# Optimum chip area of a hard-switched GaN half-bridge

**Lecturer:** Two GaN transistors of equal chip area $A$ sit in series across a bus of voltage $V$. The high-side one joins the bus to the switch node, and the low-side one joins the node to ground. An inductor carries the current $i_L>0$ from the node to the output. In each period $1/f$ the high-side channel is on for a fraction $D$ and the low-side channel for $1-D$.

Two quantities describe the technology. The specific on-resistance $r$ is resistance times area, so a channel has resistance $r/A$. The specific output charge $s$ is the charge per area that an off-state transistor takes up as its drain-source voltage rises from 0 to $V$, so each transistor takes up $Q=sA$.

**Student:** And everything else that burns power?

**Lecturer:** Set to zero by premise: gate-drive loss, off-state leakage, reverse voltage drop, dead time as a share of the period, and the duration of the hard transition. The charge is a single-valued function of the voltage, and no other stored charge has to be removed.

## Problem 1: Conduction loss

*The inductor current rises and falls linearly around its mean $I_0$ with peak-to-peak ripple $\Delta$. Find the conduction loss of the pair.*

**Student:** Surely I need $D$, because the two transistors conduct for different times.

**Lecturer:** Let $x$ run from 0 to 1 during the high-side interval. Then $i_L=I_0+\Delta(x-\tfrac12)$, and the mean square over that interval is

$$\int_0^1\left[I_0+\Delta\left(x-\tfrac12\right)\right]^2dx=I_0^2+\frac{\Delta^2}{12},$$

because the cross term integrates to zero and $\int_0^1(x-\tfrac12)^2dx=\tfrac1{12}$. The low-side interval runs through the same values in reverse order, so its mean square is the same. Call it $I^2$; then $I$ is the rms inductor current.

The high-side transistor dissipates $D\,I^2r/A$ and the low-side one $(1-D)I^2r/A$. Their sum is

$$P_\text{cond}=\frac{I^2r}{A},\qquad I^2=I_0^2+\frac{\Delta^2}{12}.$$

**Student:** So $D$ cancels because the areas are equal.

**Lecturer:** Yes. Each instant has one conducting channel, and both channels have the same resistance.

## Problem 2: Loss from the output charge

*Find the energy dissipated per period because the output charges have to be moved.*

**Student:** I know this one. Charging a capacitor $C$ through a resistor wastes $\tfrac12CV^2$, so the answer is $\tfrac12QV$.

**Lecturer:** That counts one capacitor, and the node has two. Let $v_1$ and $v_2$ be the drain-source voltages of the high-side and low-side transistors, with $v_1+v_2=V$, and let $q_1,q_2$ be their output charges. Before the high-side channel turns on, $i_L$ flows in reverse through the low-side transistor, so $v_2=0$ and $v_1=V$. Current balance at the node gives the high-side channel current

$$i_\text{ch}=i_L+\frac{dq_2}{dt}-\frac{dq_1}{dt}.$$

The channel dissipates $\int v_1 i_\text{ch}\,dt$. The part with $i_L$ vanishes with the duration of the transition. Two parts remain:

$$-\int v_1\,dq_1=\int_0^Q v\,dq=E,$$

$$\int v_1\,dq_2=\int_0^Q(V-v)\,dq=QV-E.$$

The first is the high-side transistor's own stored energy. The second is the price of charging the low-side transistor from the bus. Together they give $QV$, whatever the shape of $q(v)$.

**Student:** I don't trust a result in which the channel resistance never appears.

**Lecturer:** Then put one in. Take constant capacitances $C$, a channel of resistance $R$ and no load current. The channel sees both capacitances in parallel, so $v_1=Ve^{-t/(2RC)}$ and

$$\int_0^\infty\frac{v_1^2}{R}\,dt=\frac{V^2}{R}\,RC=CV^2=QV.$$

The resistance sets the duration and cancels from the energy.

**Student:** There is a second transition, when the high-side transistor turns off. Shouldn't I double the loss?

**Lecturer:** At that transition both channels are off, taking the high-side channel to shut before $v_1$ rises. The inductor current moves the charges, and no channel current flows while there is voltage across a channel. The low-side channel then turns on at $v_2=0$. This transition adds no loss, so

$$P_\text{charge}=fQV=f\,s\,V A.$$

## Problem 3: The best area

*Minimise the total loss over $A>0$ at fixed $I$, $V$, $f$, $r$ and $s$.*

**Student:** I would set the derivative to zero, but that could be a maximum.

**Lecturer:** Complete the square and the doubt disappears:

$$P(A)=\frac{I^2r}{A}+fsVA=\left(I\sqrt{\frac rA}-\sqrt{fsVA}\right)^2+2I\sqrt{rsVf}.$$

The last term does not contain $A$, and the square is at least zero. It is zero when $I^2r/A=fsVA$. Hence

$$A^*=I\sqrt{\frac{r}{fsV}},\qquad P^*=2I\sqrt{rsVf}.$$

At $A^*$ the conduction loss and the charge loss are equal, each $P^*/2$.

**Student:** So at four times the frequency I pay twice the loss, and at four times the bus voltage also twice?

**Lecturer:** The first statement follows, with half the area. The second needs $s$ to stay fixed, but $s$ is the charge at the bus voltage. With a constant capacitance per area $c$, we have $s=cV$ and $P^*=2IV\sqrt{rcf}$. Four times the voltage then costs four times the loss.

**Student:** And which number do I use to compare two technologies?

**Lecturer:** The product $rs$, with $s$ taken at the same bus voltage. At equal $I$, $V$ and $f$, the minimum losses stand in the ratio of the square roots of the two products.

## Problem 4: Wrong area and trapped charge

*(a) Find the loss at an area $kA^*$. (b) Trapped electrons raise $r$ to $\kappa r$ with $\kappa>1$, while $s$ stays the same. Find the loss at the old area and at the new optimum.*

**Lecturer:** For (a), the conduction part is divided by $k$ and the charge part is multiplied by $k$. Each starts from $P^*/2$, so

$$P(kA^*)=\frac{P^*}{2}\left(k+\frac1k\right).$$

Half the optimum area and twice the optimum area both give $\tfrac54P^*$.

For (b), at the old area the conduction part alone grows, and the loss is $\tfrac12(1+\kappa)P^*$. Replacing $r$ by $\kappa r$ in the result of Problem 3 gives the new optimum area $\sqrt\kappa\,A^*$ and the new minimum $\sqrt\kappa\,P^*$.

**Student:** I would rather restore the on-resistance I designed for. That takes an area $\kappa A^*$.

**Lecturer:** Work it out. The conduction part returns to $P^*/2$, and the charge part becomes $\kappa P^*/2$. The sum is $\tfrac12(1+\kappa)P^*$ again.

**Student:** The same loss as doing nothing!

**Lecturer:** Yes, with more chip. The new optimum $\sqrt\kappa A^*$ is the geometric mean of those two areas, and it is better than both because $\tfrac12(1+\kappa)-\sqrt\kappa=\tfrac12(\sqrt\kappa-1)^2>0$.

## Problem 5: Unequal transistors

*Let the high-side and low-side areas $A_1$ and $A_2$ differ. Find the minimum loss for $0<D<1$.*

**Student:** Finally. A high-side transistor that conducts for a small part of the period should not be as large as its partner.

**Lecturer:** That depends on its share of the charge loss too. Write the stored energy as $E=\theta QV$, where $0<\theta<1$ is fixed by the shape of $q(v)$. Problem 2 assigns $\theta sVA_1$ per period to the high-side area and $(1-\theta)sVA_2$ to the low-side area. With the conduction shares from Problem 1,

$$P=\frac{D I^2r}{A_1}+\theta fsVA_1+\frac{(1-D)I^2r}{A_2}+(1-\theta)fsVA_2.$$

Each area appears in its own pair of terms, and each pair has the form solved in Problem 3. Therefore

$$A_1=A^*\sqrt{\frac D\theta},\qquad A_2=A^*\sqrt{\frac{1-D}{1-\theta}},$$

$$P_\text{min}=P^*\left[\sqrt{D\theta}+\sqrt{(1-D)(1-\theta)}\right].$$

**Student:** Is the bracket below one? Otherwise the extra freedom has made things worse.

**Lecturer:** Put $D=\cos^2a$ and $\theta=\cos^2b$ with both angles between 0 and $\pi/2$. The bracket is $\cos a\cos b+\sin a\sin b=\cos(a-b)\le1$. It equals one when $D=\theta$, and then the two best areas are equal.

## Problem 6: A 48 V to 12 V converter at 1 MHz

*Size the transistors of a model GaN converter with these voltages and this frequency. The assumed values are an output current $I_0$ of 10 A, a ripple $\Delta$ of 4 A, $r$ of 0.04 Ω mm², and $s$ of 5 nC/mm² at the bus voltage. Start with equal areas.*

**Student:** Before any formula, I want to know that the turn-on really is hard.

**Lecturer:** The high-side transistor turns on at the lowest inductor current, $I_0-\Delta/2$, which is 8 A. It is positive, so $v_2=0$ beforehand, as Problem 2 requires. The rms current is $I=\sqrt{I_0^2+\Delta^2/12}$, or 10.07 A. Problem 3 then gives

- an optimum area $A^*$ of 4.11 mm² for each transistor,
- a minimum loss $P^*$ of 1.97 W for the pair.

The output power $I_0V_\text{out}$ is 120 W, so this loss is 1.64 % of it.

The minimisation over equal areas in Problem 3 is drawn here for this converter, with the conduction loss, the charge loss and their sum plotted against $A$. The bus voltage of 48 V, the frequency of 1 MHz, the rms current of 10.07 A, $r$ and $s$ are held fixed. The sum is lowest at $A^*$, where the two parts cross, and it rises more steeply towards small areas than towards large ones.

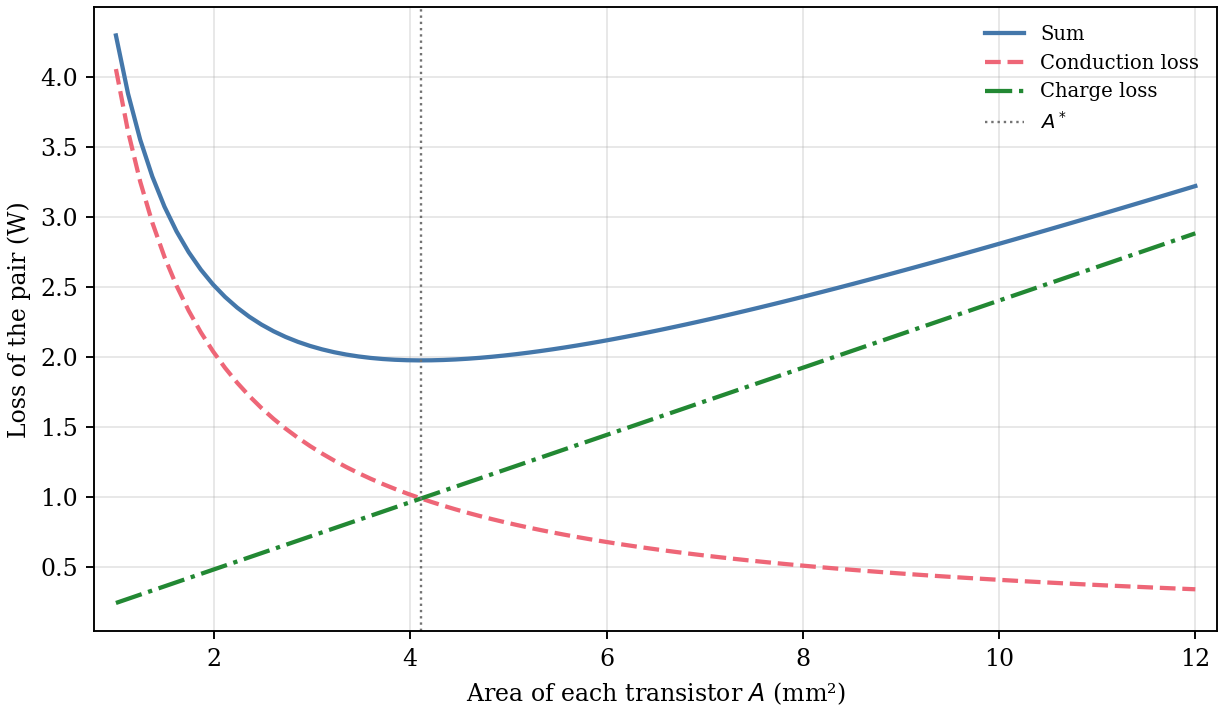

**Student:** What if I take half the area, or twice?

**Lecturer:** Here are the parts:

| Area of each transistor (mm²) | Conduction loss (W) | Charge loss (W) | Sum (W) |
|---|---|---|---|
| 2.05 | 1.97 | 0.493 | 2.47 |
| 4.11 | 0.986 | 0.986 | 1.97 |
| 8.22 | 0.493 | 1.97 | 2.47 |

**Student:** You set the dead time to zero. The turn-off transition needs some.

**Lecturer:** The inductor has to move the charge of both transistors, $2sA^*$. At a constant peak current $I_0+\Delta/2$ this takes 3.42 ns, which is less than a hundredth of the period.

**Student:** And trapping?

**Lecturer:** Assume a factor $\kappa$ of 1.5. At the area $A^*$ the loss becomes 2.47 W. With the area enlarged to 5.03 mm² it is 2.42 W.

**Student:** Now let me have my unequal transistors, without the trapping.

**Lecturer:** With channel drops set to zero, the mean inductor voltage vanishes in steady state: $D(V-V_\text{out})=(1-D)V_\text{out}$. So $D=V_\text{out}/V$, which is 0.250. Assume a constant output capacitance; then $E=\tfrac12QV$ and $\theta=\tfrac12$. Problem 5 gives 2.91 mm² for the high side and 5.03 mm² for the low side. The loss is 1.91 W, a saving of 3.4 % against the best equal pair.

**Student:** So my objection was right, and it was worth 67 mW.

**Lecturer:** In this model, yes. The total chip area also falls, from 8.22 mm² to 7.94 mm².